Logarithmic fall of the activation energy with gate overdrive: limits and scaling

1. Model and scales

An n-channel film occupies 0 < y < d. The gate insulator, of capacitance C per area, lies at y = 0, and the field vanishes at y = d. The contacts are ohmic, there are no interface states, and the drain voltage is small enough for the film to be uniform along the channel. The drain current is then proportional to the sheet conductance G.

The density of states is g exp[(E − E_c)/E_t] below the mobility edge E_c and g above it, with tail width E_t = kT_t. Electrons below E_c are immobile, and those above it have a fixed band mobility μ. At flat band E_c − E_F = Δ₀. The quantities g, E_t, μ, C, Δ₀, the permittivity ε and the flat-band voltage V_FB are independent of temperature. The elementary charge is e, and Q is the magnitude of the electron charge per area. The charge held at flat band is taken to be small beside Q and is dropped from Poisson's equation.

The parameters supply a length, a sheet charge and two voltages:

L₀ = √(ε/(e²g)),  Q₀ = E_t√(2εg),  V₀ = Q₀/C,  v = 2E_t/e.

Five dimensionless groups remain: β = T_t/T, q = Q/Q₀, d/L₀, v/V₀ and Δ₀/E_t. The last two enter through the relation between charge and gate voltage. At given charge, G is μQ₀ times a function of the first three, so μ cancels from the activation energy

E_a = −∂ ln G/∂(1/kT) = −E_t ∂ ln G/∂β.

Until Section 7 this derivative is taken at fixed Q. Define the exponent γ = ∂ ln G/∂ ln Q and the reduced slope S. Exchanging the order of differentiation gives

S ≡ −(1/E_t) ∂E_a/∂ ln Q = ∂γ/∂β.  (1)

The numbers refer to a model of a hydrogenated amorphous silicon transistor with E_t = 27 meV, so that T_t = 313 K. Its assumed parameters are g = 2 × 10²¹ cm⁻³ eV⁻¹, ε/ε₀ = 12, C = 20 nF/cm², d = 300 nm and Δ₀ = 0.6 eV, and the results are those of this model. The scales are L₀ = 0.576 nm, Q₀ = 705 nC/cm², V₀ = 35.2 V and v = 54 mV.

The reference point is T = 150 K with an insulator voltage u = Q/C = 5 V. There β = 2.09 and q = 0.142, and the flat-band charge is 8.7 × 10⁻⁷ of Q.

2. Densities and conductance

Let x = (E_c − E_F)/E_t be the local depth of the Fermi level, and write the total electron density as gE_t ν(x). With s = (E_c − E)/E_t, Fermi–Dirac statistics gives

ν = ∫₀^∞ exp(−s) ds/{1 + exp[β(x − s)]} + (1/β) ln[1 + exp(−βx)].

The second term counts the free electrons. For β > 1, extending the integral to s = −∞ turns it into Euler's integral, of value θ exp(−x), where

θ = (π/β)/sin(π/β).

For βx ≫ 1 the added part is exp(−βx)/(β − 1), and the free term is exp(−βx)/β. Subtracting the first and adding the second gives

ν = θ exp(−x) − exp(−βx)/[β(β − 1)] + O(exp(−2βx)).  (2)

For 1/2 < β < 1 the same terms follow if the Boltzmann factor is split off from the Fermi function before the integral is extended.

Let Q′(y) be the charge per area beyond depth y. Then dQ′/dy = −egE_t ν, and Gauss's law gives dx/dy = eQ′/(εE_t). Dividing one equation by the other and integrating,

(Q′/Q₀)² = P(x) − P(x_d),  P(x) = ∫ₓ^∞ ν dx,  (3)

where x_d is the value of x at y = d. If f is the local fraction of electrons that are free, each layer of charge dQ′ conducts μf dQ′, so

G = μ ∫₀^Q f dQ′.  (4)

3. The logarithmic law

Take β > 1 and a thick film, P(x_d) → 0, and keep the first term of (2). Equation (3) puts the Fermi level at the interface at the depth

x₀ = ln θ − 2 ln q.

The charge profile is Q′ = Q/(1 + y/ℓ), with accumulation length ℓ = 2εE_t/(eQ). The free fraction at the interface is

f₀ = exp[−(β − 1)x₀]/(βθ) = θ^(−β) q^(2β−2)/β.

Inside the film f varies as Q′^(2β−2), and (4) gives

G₀ = μQf₀/(2β − 1) = μQ₀ θ^(−β) q^(2β−1)/[β(2β − 1)].  (5)

With D = −d ln θ/d ln β = 1 − (π/β) cot(π/β), differentiation yields

E_a = E_t (−2 ln q + h),  h = ln θ − D + 1/β + 2/(2β − 1).  (6)

Thus γ = 2β − 1, S = 2 and

∂E_a/∂ ln Q = −2kT_t.  (7)

The factor 2 arises because the accumulation layer contracts as 1/Q. The density at the interface then grows as Q², and the Fermi level rises by E_t for each unit of the logarithm of that density. The parameters g and ε shift the line (6) through Q₀ and leave its slope unchanged.

At low temperature, β ≫ 1, the expansions ln θ ≈ π²/(6β²) and D ≈ π²/(3β²) give

h = 2/β + (1/2 − π²/6)/β² + …

Hence E_a tends to the depth E_t x₀ of the Fermi level, with a leading correction 2kT.

At the reference point ℓ = 5.74 nm, f₀ = 0.00289, E_t x₀ = 117 meV and E_a = 122 meV. The activation energy falls by 2E_t ln 10 = 124 meV per decade of charge.

4. Thick and thin films

Keep the first term of (2), but let d be finite. The relevant form of the thickness group is

r = d/ℓ = Q/Q_d,  Q_d = 2εE_t/(ed).

Put t = Q′/Q and m = P(x_d)/q². Equation (3) becomes θ exp(−x) = q²(t² + m). Integrating dy = −dQ′/(egE_t ν) across the film, and evaluating (4), gives

r = ∫₀¹ dt/(t² + m) = m^(−1/2) arctan(m^(−1/2)),

G/G₀ = (2β − 1) ∫₀¹ (t² + m)^(β−1) dt.  (8)

The first relation fixes m from r, independently of temperature.

For r ≫ 1, m ≈ π²/(4r²). If β > 3/2, the integrand of (8) can be expanded to first order in m, which gives G/G₀ ≈ 1 + [β + 1/(2β − 3)]m. Since m varies as Q⁻², equation (1) yields

S ≈ 2 − [π²/(2r²)] [1 − 2/(2β − 3)²].

For 1 < β < 3/2 the first-order integral diverges at t = 0. Rescaling t by √m then shows that the relative correction to G is of order m^(β−1/2), that is, r^(1−2β).

For r ≪ 1, m is large. On the interval of integration t² + m has mean M = m + 1/3 and variance 4/45. Expanding both integrals about M gives r ≈ [1 + 4/(45M²)]/M and

G ∝ Q^β [1 + 2β(β − 1)r²/45],  S ≈ 1 + 4(2β − 1)r²/45.

The limiting slope is −kT_t, because a uniformly filled film has a density proportional to Q.

The crossover between the two regimes lies at r of order one. In the model r = 1 corresponds to u = Q_d/C = 0.0956 V, where numerical evaluation of (8) at 150 K gives S = 1.20. At the reference point r = 52.3, and (8) gives S − 2 = 6 × 10⁻⁴.

5. Large charge

Return to the thick film and treat the second term of (2) as a perturbation. Its ratio to the first has magnitude f₀/(β − 1), which is the small parameter. To first order,

ν = θ exp(−x) [1 − f₀/(β − 1)],  P = θ exp(−x) {1 − f₀/[β(β − 1)]}.

At fixed q the second relation raises exp(−x) by the fraction f₀/[β(β − 1)]. The free fraction exp(−βx)/(βν) becomes

f = f₀ {1 + (2β − 1)f₀/[β(β − 1)]}.

The term in f₀² varies as Q^(4β−4), so (4) gives

G/G₀ = 1 + (2β − 1)² f₀/[β(β − 1)(4β − 3)].

Therefore γ = 2β − 1 + Kf₀, with K = 2(2β − 1)²/[β(4β − 3)]. Using ∂ ln f₀/∂β = −(x₀ − D + 1/β) in (1),

S ≈ 2 − Kf₀(x₀ + B),  B = 2/β − D − 4/(2β − 1) + 4/(4β − 3).  (9)

At the reference point (9) gives 2 − S = 0.0202. Numerical evaluation of (3) and (4) with both terms of (2) gives 0.0203.

For temperatures from 150 K up to T_t, define the upper end Q_f of the tail-dominated range by f₀/(β − 1) = 1/10:

Q_f = Q₀ [β(β − 1)θ^β/10]^(1/(2β−2)).

Its exponent diverges as T approaches T_t. In this temperature interval Q_f < Q₀, and the range contracts on warming:

T = 150 K:  β = 2.09,  Q_f/C = 26.5 V
T = 200 K:  β = 1.57,  Q_f/C = 12.4 V
T = 250 K:  β = 1.25,  Q_f/C = 1.37 V

It meets the thickness limit, Q_f = Q_d, at T = 271 K.

A second crossover occurs when the Fermi level enters the band, which happens at q = 1 for T → 0. At zero temperature and x < 0, ν = 1 − x and P = (1 + ν²)/2, so f = 1 − (2q² − 1)^(−1/2) at the interface. For q > 1 equation (4) gives

G = μQ₀ {q − 1 − [arcosh(√2 q) − arcosh √2]/√2}.

This conductance remains finite at T = 0 and is therefore not activated. For q ≫ 1 it approaches μQ, with a relative correction of order (ln q)/q. The voltage scale of this crossover is V₀.

6. Temperatures near and above T_t

For 1/2 < β < 1 the second term of (2) dominates at large x, and f tends to the constant 1 − β. As q → 0 in a thick film,

G = μQ(1 − β),  E_a = E_t/(1 − β),  S = 0.

To connect this with S = 2, let δ = β − 1 be small and the interface depth x_s large, with w = δx_s fixed. Since θ ≈ 1/δ, equation (2) gives f ≈ δ/[exp(w) − 1]. Also ln P = −x + O(ln x), so dx_s/d ln q ≈ −2. The free fraction varies slowly with charge, and (4) gives

γ − 1 ≈ d ln f/d ln q ≈ 2δ/[1 − exp(−w)].

In applying (1), the shift of x_s with β contributes at relative order 1/x_s. To leading order,

S ≈ 2 (d/dw){w/[1 − exp(−w)]} = 2[1 − (1 + w) exp(−w)]/[1 − exp(−w)]².  (10)

The three regimes are

w ≫ 1:  S ≈ 2 − 2(w − 1) exp(−w),
|w| ≪ 1:  S ≈ 1 + w/3,
w ≪ −1:  S ≈ 2(|w| − 1) exp(−|w|).

The crossover is centred on T_t and has a width of order T_t/x_s. The law (7) thus requires (T_t/T − 1)x_s ≫ 1, a stronger condition than T < T_t.

At T = 300 K and the reference charge, the two terms of (2) give x_s = 5.80 and w = 0.26. Equation (10) gives S ≈ 1.1, and numerical evaluation of (3) and (4) for the thick film gives S = 1.26. Reading that slope as −2kT_t would return a width of 17.0 meV in place of 27 meV.

7. From charge to gate voltage

The overdrive V = V_G − V_FB is shared between the insulator and the band bending ψ_s. Under the premises of Section 3,

V = u + ψ_s,  ψ_s = Δ₀/e − (v/2) ln θ + v ln(u/V₀).

Hence ∂V/∂ ln u = u + v, and the exponent with respect to voltage is ∂ ln G/∂ ln V = (2β − 1)V/(u + v). At fixed V the charge depends on temperature through θ:

∂u/∂β = −Duv/[2β(u + v)].

Now take E_a at fixed gate voltage. The argument leading to (1) gives

S_V ≡ −(1/E_t) dE_a/d ln V = 2[V/(u + v)] [1 + cuv/(u + v)²],  (11)

with c = (2β − 1)D/(4β).

For u large compared with both ψ_s and v,

S_V ≈ 2{1 + [ψ_s − (1 − c)v]/u}.

At fixed charge this correction is proportional to C, and it grows with Δ₀. Its crossover lies at u of order ψ_s.

For u ≪ v, equation (11) becomes S_V ≈ (eV/E_t)[1 − (1 − c)u/v]. The leading term means dE_a/dV = −e: the gate moves the band edge directly, and the fall is linear in voltage. A thick film reaches this regime if Q_d ≪ Cv, that is, ε/(Cd) ≪ 1. The model has ε/(Cd) = 1.77, so with decreasing charge it meets the thickness crossover first.

At the reference point ψ_s = 0.483 V and S_V = 2.18. The band bending changes the slope by more than either the finite thickness or the second term of (2). By (11), a plot against ln(V_G − V_FB) returns a width of 29.4 meV. A plot against ln(V_G − V_FB − ψ_s) removes the factor V/(u + v) and returns 27.1 meV.

The conditions found above combine into one statement. For (T_t/T − 1)x_s ≫ 1, with Q_d ≪ Q, βx₀ ≫ 1, f₀/(β − 1) ≪ 1, a small correction in (9), and Q/C large compared with ψ_s and v,

dE_a/d ln(V_G − V_FB) = −2kT_t.

Within this range the tail width is half the magnitude of the slope of E_a against the natural logarithm of the gate overdrive.

The limits on charge in this statement come from three corrections to S = 2, each plotted separately against the insulator voltage u for the model at T = 150 K. Finite thickness takes S from 2 toward 1 as u falls through Q_d/C = 0.0956 V, and the second term of (2) lowers S slightly at large charge. The slope S_V of (11), which assumes a thick film and so applies only well above Q_d/C, lies above 2 and approaches it only when u is large compared with ψ_s.

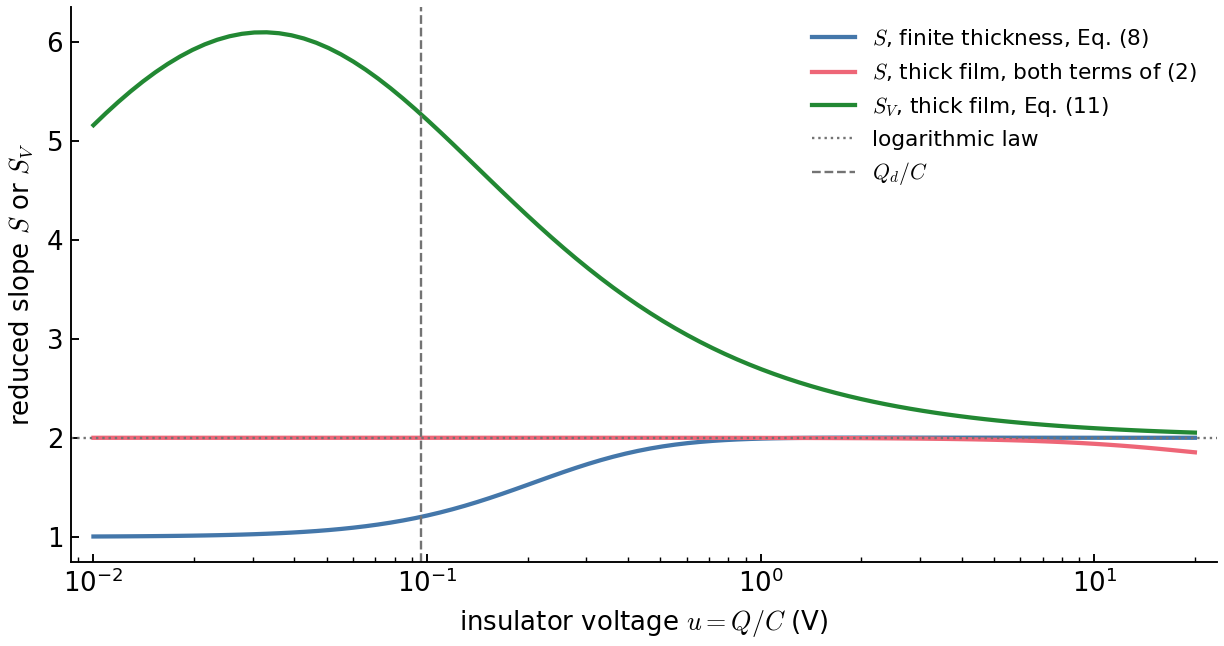

